# Ionisation coefficient: the lucky-electron and diffusion limits

The ionisation coefficient $\alpha$ is the mean number of impact ionisations that one carrier causes per unit distance drifted along the electric force. This page derives $\alpha$ for one scattering model in two limits:

- **Shockley limit:** a carrier reaches the threshold in one collision-free run, and $\ln\alpha$ falls linearly with increasing $1/F$.
- **Wolff limit:** a carrier diffuses up to the threshold through many collisions, and the exponent goes as $1/F^2$.

## 1. Model and conventions

$F>0$ is the magnitude of a uniform field, $q>0$ the elementary charge, and $z$ points along the force on the electron. Energies $E$ are kinetic, measured from the band edge. The premises are:

1. The band is parabolic and isotropic, $E=mv^2/2$.
2. Collisions occur with probability $1/\lambda$ per unit path length, with $\lambda$ independent of energy. They randomise the direction isotropically.
3. A collision removes the phonon energy $E_p$, or the whole kinetic energy if that is less than $E_p$. Phonon absorption is left out.
4. A carrier that reaches the threshold $E_i>E_p$ ionises at once and restarts at $E=0$. We follow this carrier and do not count the secondary ones.

Let $\varepsilon=qF\lambda$ be the energy gained over one mean free path along the force. Two dimensionless numbers will appear:

$$x=\frac{E_i}{\varepsilon},\qquad y=\frac{3E_pE_i}{\varepsilon^2}=\frac{3E_p}{\varepsilon}\,x .$$

The field supplies the energy $qF$ per unit drift distance and each ionisation consumes $E_i$. The share of the supplied energy that goes into ionisation is therefore $\eta=\alpha E_i/(qF)$, and energy conservation requires $\eta\le 1$.

## 2. Shockley limit: $\varepsilon\ll E_p$

**Why a collision is a reset.** A carrier starting at rest moves along $z$ and has energy $qFs$ after a distance $s$. The probability that it is still collision-free is $e^{-s/\lambda}$. Its first collision therefore comes at an energy above $E_p$ with probability at most $e^{-E_p/\varepsilon}$, which tends to zero for $\varepsilon\ll E_p$. Every other collision returns it to $E=0$ by premise 3.

We can also bound the successes that use one collision with energy left over. Let that collision happen at energy $E_1$, with $E_p<E_1<E_i$. The carrier must then still gain $E_i-E_1+E_p$, so its remaining path is at least this energy divided by $qF$. The probability of such a route obeys

$$P_1\le\int_{E_p}^{E_i}\frac{dE_1}{\varepsilon}\,e^{-E_1/\varepsilon}\,e^{-(E_i-E_1+E_p)/\varepsilon}
=\frac{E_i-E_p}{\varepsilon}\,e^{-E_p/\varepsilon}\,e^{-E_i/\varepsilon}.$$

Relative to the collision-free probability $e^{-E_i/\varepsilon}$, this vanishes as $F\to0$. The Shockley premise is to drop all routes with leftover energy, so that every collision is a complete reset.

**Counting attempts.** A successful run has length $\ell=E_i/(qF)=x\lambda$ and probability $p=e^{-x}$. An attempt ends at a collision or at $\ell$, whichever comes first, so its mean length is

$$\int_0^{\ell}\frac{s}{\lambda}e^{-s/\lambda}ds+\ell e^{-\ell/\lambda}=\lambda\left(1-e^{-x}\right).$$

Attempts are independent and start from the same state. By the renewal-reward theorem, the number of events per unit distance is the success probability divided by the mean length:

$$\boxed{\alpha_S=\frac{1}{\lambda\,(e^{x}-1)}=\frac{qF}{E_i}\,\frac{x}{e^{x}-1}}$$

For $x\gg1$ this becomes

$$\alpha_S\to\frac1\lambda\exp\!\left(-\frac{E_i}{qF\lambda}\right),$$

which is the Chynoweth form $a\,e^{-b/F}$ with $a=1/\lambda$ and $b=E_i/(q\lambda)$.

**The prefactor $qF/E_i$.** A shorter estimate cuts the path into fixed windows of length $\ell$ and counts the collision-free ones. This gives $(qF/E_i)\,e^{-x}$. The exponent is the same, but $\alpha_S$ is larger by the factor $x/(1-e^{-x})$, because a successful run may begin at any collision and not just at a window boundary.

## 3. Wolff limit: $E_p\ll\varepsilon\ll E_i$

Since $\varepsilon\ll E_i$, many collisions occur on the way to the threshold, and since $\varepsilon\gg E_p$, each removes little energy compared with $\varepsilon$. We take the velocity distribution to be close to isotropic and keep two terms:

$$f(\mathbf v)=f_0(E)+f_1(E)\cos\theta ,$$

where $\theta$ is the angle between $\mathbf v$ and $z$.

**Anisotropic part.** The steady, uniform Boltzmann equation is $(qF/m)\,\partial f/\partial v_z=(\text{gain})-(v/\lambda)f$. Isotropic scattering makes the gain term isotropic, so it has no $\cos\theta$ component. On the left, $f_0$ contributes $(qF/m)\cos\theta\,df_0/dv$, while the $f_1$ term has even parity and contributes nothing to this component. With $df_0/dv=mv\,f_0'$, where the prime means $d/dE$,

$$f_1=-qF\lambda\,f_0'=-\varepsilon f_0'.$$

**Flow along the energy axis.** Let $J$ be the net number of carriers per unit time and volume that cross energy $E$ upwards.

- The field pushes carriers outward through the sphere of speed $v$. Since $\int\cos^2\theta\,d\Omega=4\pi/3$, the upward flow is $(4\pi v^2/m)\,qFf_1/3$.
- Collisions take down the carriers that lie between $E$ and $E+E_p$. There are $(4\pi v/m)f_0\,dE$ carriers in $dE$, each colliding at the rate $v/\lambda$. If $f_0$ and $v^2$ vary little over $E_p$, the downward flow is $(4\pi v^2/m)\,E_pf_0/\lambda$. We use this expression down to $E=0$ as a premise.

With $v^2=2E/m$ and $C=8\pi/m^2$, the difference is

$$J=-CE\left[\frac{(qF)^2\lambda}{3}f_0'+\frac{E_p}{\lambda}f_0\right]
=-\frac{C(qF)^2\lambda}{3}\,E\left[f_0'+\frac{f_0}{\Theta}\right],\qquad \Theta=\frac{\varepsilon^2}{3E_p}.$$

Setting $J=0$ gives $f_0\propto e^{-E/\Theta}$. At the threshold this is

$$e^{-E_i/\Theta}=\exp\!\left[-\frac{3E_pE_i}{(qF\lambda)^2}\right]=e^{-y},$$

which is Wolff's exponential.

**Consistency.** For this distribution $f_1/f_0=\varepsilon/\Theta=3E_p/\varepsilon$ and $E_p/\Theta=3(E_p/\varepsilon)^2$. Both are small when $\varepsilon\gg3E_p$, which supports the two-term form and the small-loss step.

**Prefactor.** Ionisation removes carriers at $E_i$ and returns them at $E=0$, so $J$ is constant in between and we set $f_0(E_i)=0$. With $K=3J/[C(qF)^2\lambda]$ the flow equation reads

$$\frac{d}{dE}\left(e^{E/\Theta}f_0\right)=-K\,\frac{e^{E/\Theta}}{E}
\quad\Rightarrow\quad
f_0=K e^{-E/\Theta}\int_E^{E_i}\frac{e^{s/\Theta}}{s}\,ds .$$

The drift flux along $z$ is

$$\Gamma=\int v\cos\theta\,f\,d^3v=\frac C3\int_0^{E_i}E f_1\,dE=\frac{CqF\lambda}{3}\int_0^{E_i}f_0\,dE .$$

The last step inserts $f_1=-qF\lambda f_0'$ and integrates by parts. The boundary terms vanish because $f_0(E_i)=0$ and $f_0$ diverges just logarithmically at $E=0$.

Ionisations per unit time and volume number $J$, so $\alpha=J/\Gamma=qFK/\int f_0\,dE$. Exchanging the order of integration gives

$$\frac1K\int_0^{E_i}f_0\,dE=\int_0^{E_i}\frac{e^{s/\Theta}}{s}\,\Theta\left(1-e^{-s/\Theta}\right)ds=\Theta\,S(y),\qquad S(y)=\int_0^y\frac{e^t-1}{t}\,dt .$$

Since $\Theta=E_i/y$,

$$\boxed{\alpha_W=\frac{qF}{\Theta\,S(y)}=\frac{qF}{E_i}\,\frac{y}{S(y)}}$$

For $y\gg1$, l'Hôpital's rule gives $S(y)\to e^y/y$: the ratio of the derivatives is $(1-e^{-y})/(1-1/y)\to1$. Hence

$$\alpha_W\to\frac{qF}{E_i}\,y^2\exp\!\left[-\frac{3E_pE_i}{(qF\lambda)^2}\right].$$

The factor in front varies as $F^{-3}$, so $\ln(F^3\alpha_W)$ is linear in $1/F^2$ in this regime.

## 4. Comparing the two results

| | Shockley | Wolff |
|---|---|---|
| Premise on the field | $\varepsilon\ll E_p$ | $3E_p\ll\varepsilon\ll E_i$ |
| Energy share $\eta$ | $x/(e^x-1)$ | $y/S(y)$ |
| Large-exponent form of $\eta$ | $x\,e^{-x}$ | $y^2e^{-y}$ |

Since $e^t-1>t$ for $t>0$, we have $e^x-1>x$ and $S(y)>y$. Both shares are therefore below 1, and neither formula exceeds the energy limit $\alpha=qF/E_i$. As functions, both shares tend to 1 when their argument tends to zero.

The exponents are equal, $x=y$, at $\varepsilon=3E_p$. Wolff's exponential form also needs $y\gg1$, so it requires

$$3E_p\ll qF\lambda\ll\sqrt{3E_pE_i}.$$

The two ends of this window differ by the factor $\sqrt{E_i/(3E_p)}$.

## 5. Illustration: electrons in Si

Take $F=$ 300 kV/cm and $E_p=$ 63 meV. The mean free path is an assumed model parameter, $\lambda=$ 6 nm. The threshold is assumed equal to the band gap, 1.12 eV at 300 K (compiled value, Wing 2021). The results below belong to this model.

The energy per mean free path is $\varepsilon=$ 180 meV, so $\varepsilon/E_p=$ 2.86. The energy limit is $qF/E_i=$ 2.68 × 10⁵ cm⁻¹.

| | Shockley formula | Wolff formula |
|---|---|---|
| Exponent | $x=$ 6.22 | $y=$ 6.53 |
| Energy share $\eta$ | 0.0124 | 0.0507 |
| $\alpha$ (cm⁻¹) | 3310 | 1.36 × 10⁴ |

The Wolff value is 4.10 times the Shockley value although $y$ is larger than $x$. In the large-exponent forms, the factor $y^2$ against $x$ outweighs the difference of the exponents.

The premises must be checked before either number is used:

- **Shockley:** the reset probability argument needs a small $e^{-E_p/\varepsilon}$. Here it is 0.705, so leftover energy cannot be dropped.
- **Wolff:** the argument needs a small $3E_p/\varepsilon$. Here it is 1.05. Being above 1, it makes $f_0+f_1\cos\theta$ negative at $\theta=\pi$ for the distribution $e^{-E/\Theta}$.

This field therefore lies between the two limits, and the tabulated coefficients are extrapolations of both formulas. The exponents cross at $F=3E_p/(q\lambda)=$ 315 kV/cm, and $y$ falls to 1 at 767 kV/cm. These fields differ by a factor of 2.43, which leaves no room in this model for a field that satisfies both strong inequalities of Wolff's exponential form.

The ionisation coefficient $\alpha$ from both formulas is plotted on a logarithmic scale against $1/F$, with $E_p=$ 63 meV, $\lambda=$ 6 nm and $E_i=$ 1.12 eV held fixed. The Shockley curve is nearly straight towards large $1/F$, while the Wolff curve bends downwards and crosses it at a field below the 300 kV/cm of the table. Both curves stay below the energy limit $qF/E_i$.

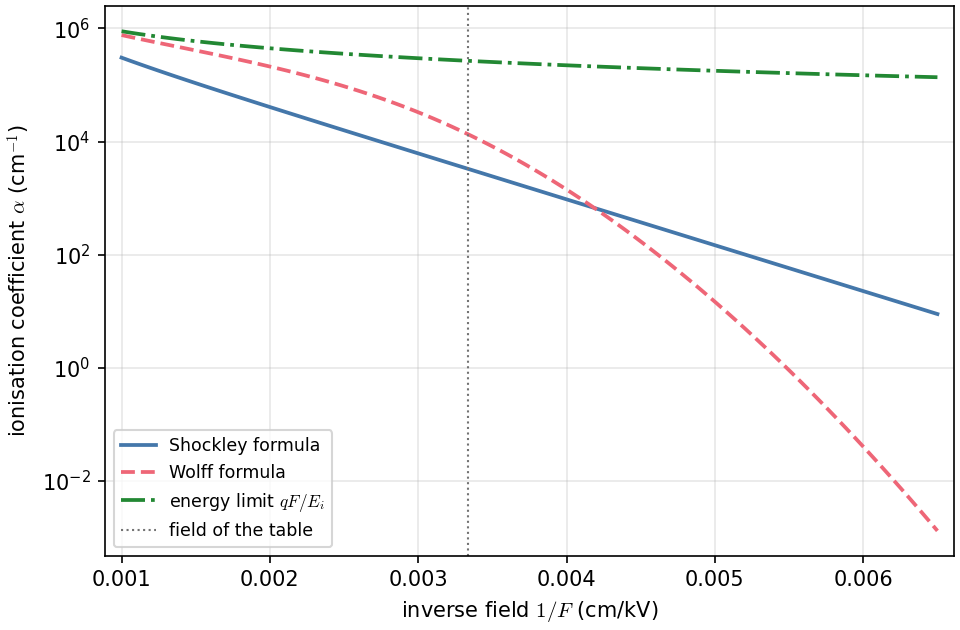

